Hi Ngaire,

Aim for an interface spring of 20 N/m. You asked for the target that guarantees the most heat conductance at 300 K when the finished junction may come out anywhere from half to twice the intended stiffness. The best target is then not the top of the curve, and panel (b) shows why.

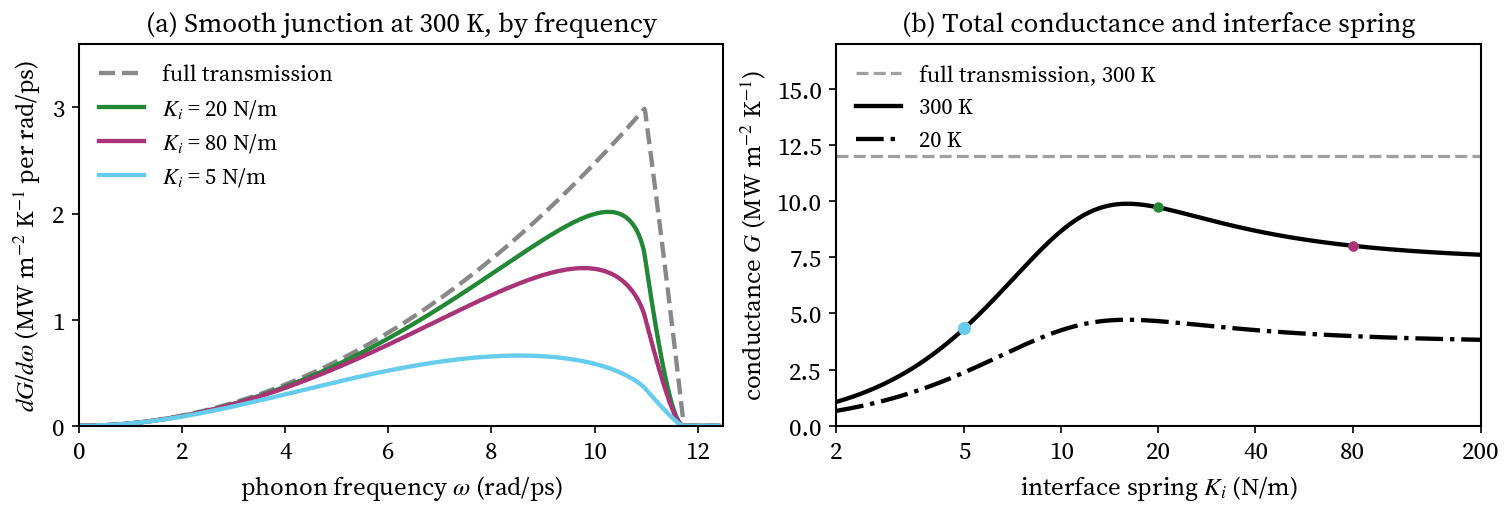

Follow the solid black curve. It peaks near 16 N/m, just left of the green dot, and drops much faster towards soft springs than towards stiff ones. With a target of 16, your tolerance runs from 8 to 32 N/m, and the soft end falls to just under 7.5 MW m⁻² K⁻¹. With a target of 20, it runs from 10 to 40. Read the curve at those two ticks: the heights match, and that shared height is the conductance to put in your budget. Moving the target either way lowers one end of the range.

The match is exact. The two crystals have bulk springs of 10 and 40 N/m, and the interface spring $K_i$ affects the transmission of every phonon channel only through the square of

$$\delta=\frac{1}{16}-\frac{1}{K_i}\quad(K_i\text{ in N/m}).$$

At 10 N/m this is $-0.0375$ and at 40 N/m it is $+0.0375$, so the squares agree. Temperature doesn't enter $\delta$, so the same target serves at 20 K, where the dash-dotted curve peaks at the same spring.

The formula also tells you which way to err if your tolerance turns out worse than a factor of two. An infinitely stiff spring gives $\delta=1/16$, the same size as at 8 N/m. Overshooting can therefore never cost you more than landing at 8, whereas on the soft side the curve keeps falling. Panel (a) shows where the heat is lost: compare light blue with green. They nearly coincide at the lowest frequencies, then separate widely, because a weak spring mainly blocks the faster vibrations.

Before you fix the specification, check it against the grey dashed line in (b). No choice of spring can lift a smooth junction above that line, because a phonon must keep its wavevector along the interface and few channels exist in both crystals at once. If you need more, look at roughness, which lifts that restriction, rather than at stiffness.

These are harmonic calculations for two matched simple cubic lattices with nearest-neighbour springs and round parameters, not a named material pair. If you change the bulk springs within this model, their harmonic mean replaces 16, and the target for the same factor-of-two tolerance is 1.25 times that mean. A real material pair may have no single bulk spring, so it needs its own conductance curve.

Best,
Ilir